# Creeping and inviscid limits of showerhead flow

Gas enters a showerhead reactor at $z=H$ with uniform downward speed $V$ and spreads radially above a wafer at $z=0$. With $s=z/H$ and $\mathrm{Re}=VH/\nu$, where $\nu$ is the kinematic viscosity, the downward speed is $V F(s)$, and

$$F\to 3s^2-2s^3\quad(\mathrm{Re}\to0),\qquad F\to 2s-s^2\quad(\mathrm{Re}\to\infty).$$

The second limit describes the flow outside a thin layer at the wafer. A model with two layers contains both profiles and has a closed solution at every Re. Its profiles are also the building blocks of the full solution, which is how the two limits are proved below.

## Premises and the full equation

The flow is steady, axisymmetric and without swirl. Density and viscosity are constant. Showerhead and wafer are treated as infinitely wide, the wafer takes up no net gas, and the tangential velocity is zero on both surfaces. Take velocities of the form

$$w=-V F(s),\qquad u=\frac{rV}{2H}F'(s),$$

with $w$ positive upward and $u$ positive outward. They satisfy continuity for any smooth $F$. The surfaces require

$$F(0)=0,\quad F'(0)=0,\quad F(1)=1,\quad F'(1)=0 .$$

In the axial momentum equation every velocity term depends on $z$ alone, so $\partial p/\partial r$ does not depend on $z$. The radial equation then becomes

$$\tfrac12F'^2-FF''=\lambda+\frac{F'''}{\mathrm{Re}},$$

with a constant $\lambda$ that represents the radial pressure gradient. Differentiating once removes it:

$$F''''+\mathrm{Re}\,F\,F'''=0 .$$

This is a first-order equation for $F'''$, and its integral is

$$F'''(s)=-K\,E(s),\qquad E=e^{-X},\qquad X(s)=\mathrm{Re}\int_0^sF\,ds' ,$$

where $K=-F'''(0)$.

## The two-layer model

Replace $e^{-X}$ by a step that equals 1 for $X<1$ and 0 for $X>1$. Both functions have unit area over $0<X<\infty$. The gap now has two layers:

- **Wall layer**, $0<s<\delta$: $F'''$ is a negative constant, $-C_\delta$.
- **Outer layer**, $\delta<s<1$: $F'''=0$.

The profile is therefore cubic near the wafer and quadratic above. The conditions at the wafer leave $F=As^2/2-C_\delta s^3/6$ in the wall layer. The conditions at the showerhead leave $F=1-B(1-s)^2/2$ in the outer layer. Continuity at $s=\delta$ gives three equations:

1. From $F''$: $A-C_\delta\delta=-B$.
2. From $F'$: $A\delta-C_\delta\delta^2/2=B(1-\delta)$.
3. From $F$: $A\delta^2/2-C_\delta\delta^3/6=1-B(1-\delta)^2/2$.

The first two give $C_\delta=2B/\delta^2$ and $A=B(2-\delta)/\delta$. The third then gives $B=6/(3-2\delta)$. Hence

$$F_\delta(s)=\begin{cases}\dfrac{1}{3-2\delta}\left[\dfrac{3(2-\delta)s^2}{\delta}-\dfrac{2s^3}{\delta^2}\right], & s\le\delta,\\ 1-\dfrac{3(1-s)^2}{3-2\delta}, & s\ge\delta,\end{cases}
\qquad C_\delta=\frac{12}{\delta^2(3-2\delta)} .$$

The layer boundary lies where $X=1$. Integration of the cubic gives

$$\int_0^\delta F_\delta\,ds=\frac{\delta^2}{2},$$

so a boundary inside the gap requires $\mathrm{Re}\,\delta^2/2=1$. If $\mathrm{Re}\le2$, $X$ does not exceed 1 anywhere in the gap, and the wall layer fills it. Together,

$$\boxed{\;\delta=\min\!\left(1,\sqrt{2/\mathrm{Re}}\right)\;}$$

Both limits can be read off:

- For $\mathrm{Re}\le2$, $\delta=1$ and $F_1=3s^2-2s^3$.
- For $\mathrm{Re}\to\infty$, $\delta\to0$ and the outer profile tends to $F_0=1-(1-s)^2=2s-s^2$.

## Numbers for a 12 mm gap

Take a gap of 12 mm at 600 Torr and a uniform temperature of 300 K. The model gas is ideal, has the molecular mass of N₂, 28 amu, and has an assumed viscosity of 2 × 10⁻⁵ kg/(m s). Its density is 0.898 kg/m³ and its kinematic viscosity is 2.23 × 10⁻⁵ m²/s. The numbers below belong to this model gas.

| $V$ (mm/s) | Re | $\delta$ | Wall layer $\delta H$ (mm) | $F_\delta(1/2)$ |
|---:|---:|---:|---:|---:|
| 1 | 0.539 | 1 | 12 | 0.500 |
| 10 | 5.39 | 0.609 | 7.31 | 0.583 |
| 100 | 53.9 | 0.193 | 2.31 | 0.713 |
| 1000 | 539 | 0.0609 | 0.731 | 0.739 |

At mid-gap the creeping profile gives $1/2$ and the inviscid profile gives $3/4$. In the model, the wall layer detaches from the showerhead when Re passes 2, which here means $V=$ 3.71 mm/s. In the second row mid-gap still lies inside the wall layer. In the last two rows it lies in the outer layer.

The downward speed, in units of $V$, is plotted across the gap for the two-layer model at $V=$ 10 and 100 mm/s, together with the creeping and inviscid limits; the model gas is held at 600 Torr and 300 K in the 12 mm gap. Both model profiles lie between the limits, and the faster flow is closer to the inviscid one. Near the wafer the model profiles start with zero slope, whereas the inviscid profile rises at once.

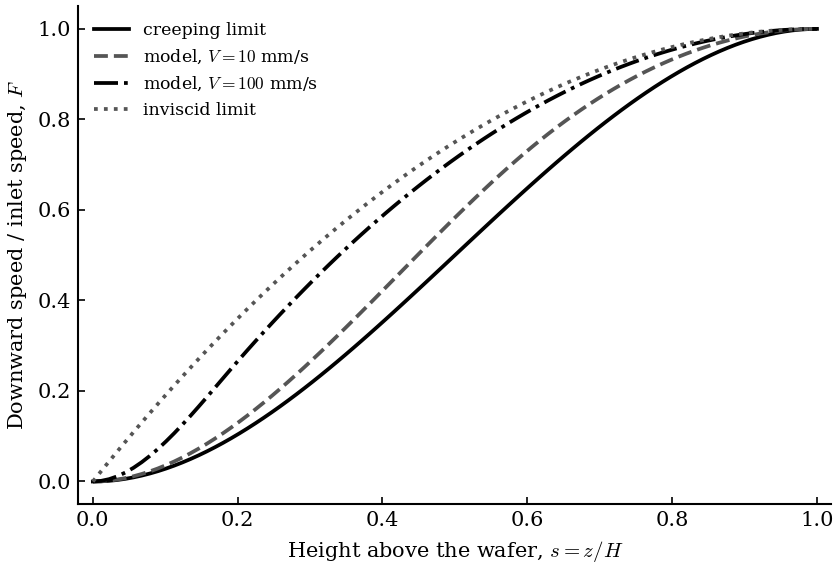

## Why the full equation has the same limits

**The full profile rises steadily.** Since $E>0$, $F'''$ has the sign of $-K$ throughout the gap, and $F''$ is strictly monotonic unless $K=0$. The mean of $F''$ is zero because $F'(0)=F'(1)=0$. If $K=0$, then $F'=0$ everywhere; if $K<0$, then $F'<0$ inside the gap. Both contradict $F(1)-F(0)=1$. So $K>0$, $F$ increases from 0 to 1, and $E$ decreases from $E(0)=1$.

**The full profile is a weighted mean of model profiles.** A decreasing $E$ is a sum of steps:

$$E(s)=E(1)+\int_s^1[-E'(\delta)]\,d\delta .$$

Each step generates one profile $F_\delta$, so

$$F(s)=\int_0^1p(\delta)F_\delta(s)\,d\delta+p_1F_1(s),\qquad p=\frac{-K E'(\delta)}{C_\delta},\quad p_1=\frac{K E(1)}{12}.$$

Both sides have the third derivative $-KE$ and satisfy $F(0)=F'(0)=F'(1)=0$. These conditions fix the solution, so the two sides agree. The weights are non-negative, and setting $s=1$ shows that they sum to 1.

**The two limits bound the full profile.** At fixed $s$, $F_\delta$ does not increase with $\delta$:

$$\frac{\partial F_\delta}{\partial\delta}=\begin{cases}\dfrac{6s^2(1-\delta)\,[2s-\delta(3-\delta)]}{\delta^3(3-2\delta)^2}\le0, & s<\delta,\\ -\dfrac{6(1-s)^2}{(3-2\delta)^2}\le0, & s>\delta.\end{cases}$$

The first line is not positive because $2s\le2\delta\le\delta(3-\delta)$. A weighted mean lies between its extreme members, so at every Re

$$3s^2-2s^3\;\le\;F(s)\;\le\;2s-s^2 .$$

**Low Re.** The upper bound gives $X(1)\le 2\,\mathrm{Re}/3$. The weights sum to 1 and $C_\delta\ge12$, so $K\ge12$ and $p_1\ge E(1)\ge e^{-2\mathrm{Re}/3}$. All profiles lie between 0 and 1. Therefore

$$0\le F-F_1\le1-e^{-2\mathrm{Re}/3}\to0 .$$

**High Re.** The upper bound on $F$ implies $F\le2s$, and hence $E\ge e^{-\mathrm{Re}\,s^2}$. Using $1/C_\delta\ge\delta^2/12$ in the sum of the weights, and integrating by parts,

$$1\ge\frac K{12}\int_0^12\delta E\,d\delta\ge\frac K{12}\,\frac{1-e^{-\mathrm{Re}}}{\mathrm{Re}} .$$

This bounds $K$ from above. The lower bound on $F$ gives $X(\varepsilon)\ge\mathrm{Re}(\varepsilon^3-\varepsilon^4/2)$. The total weight of profiles with $\delta\ge\varepsilon$ is at most $KE(\varepsilon)/12$, and hence at most

$$W_\varepsilon=\frac{\mathrm{Re}}{1-e^{-\mathrm{Re}}}\,e^{-\mathrm{Re}(\varepsilon^3-\varepsilon^4/2)} .$$

For any fixed $\varepsilon$ between 0 and 1, $W_\varepsilon\to0$. The remaining profiles have $\delta<\varepsilon$ and differ from $F_0$ by at most $2\varepsilon$. Since $\varepsilon$ can be chosen as small as desired, $F\to2s-s^2$.

The wall layer remains visible in the radial speed. The inviscid profile has $F_0'(0)=2$, which means a slip speed $u=rV/H$ at the wafer, whereas the full solution has $F'(0)=0$.

## Model and full equation side by side

For $\mathrm{Re}\le2$ the model stays on the creeping profile. The full equation departs from it at first order. Insert $F=F_1+\mathrm{Re}\,g+O(\mathrm{Re}^2)$, which gives $g''''=12F_1$ with $g=g'=0$ on both surfaces. The solution is

$$g(s)=\frac{s^2(1-s)^2(13+8s+3s^2-2s^3)}{70},\qquad g(1/2)=\frac1{64}.$$

At $V=$ 1 mm/s the full equation to first order thus gives $F(1/2)=$ 0.508, against 0.500 in the model.

At $V=$ 1000 mm/s, the choice $\varepsilon=$ 0.3 turns the weight bound into a lower bound on the full solution:

$$F(1/2)\ge(1-W_\varepsilon)F_\varepsilon(1/2)+W_\varepsilon F_1(1/2).$$

The full value therefore lies between 0.687 and $3/4$. The model value, 0.739, falls inside this interval.

| | Two-layer model | Full equation |
|---|---|---|
| $F'''$ | one step at $s=\delta$ | smooth decay, $-Ke^{-X}$ |
| $\mathrm{Re}\to0$ | $3s^2-2s^3$, held up to $\mathrm{Re}=2$ | $3s^2-2s^3$, approached linearly in Re |
| $\mathrm{Re}\to\infty$ | $2s-s^2$ | $2s-s^2$ |

The two descriptions share their end points and differ in how they pass between them: the model selects one layer thickness at each Re, while the full equation averages over a distribution of thicknesses.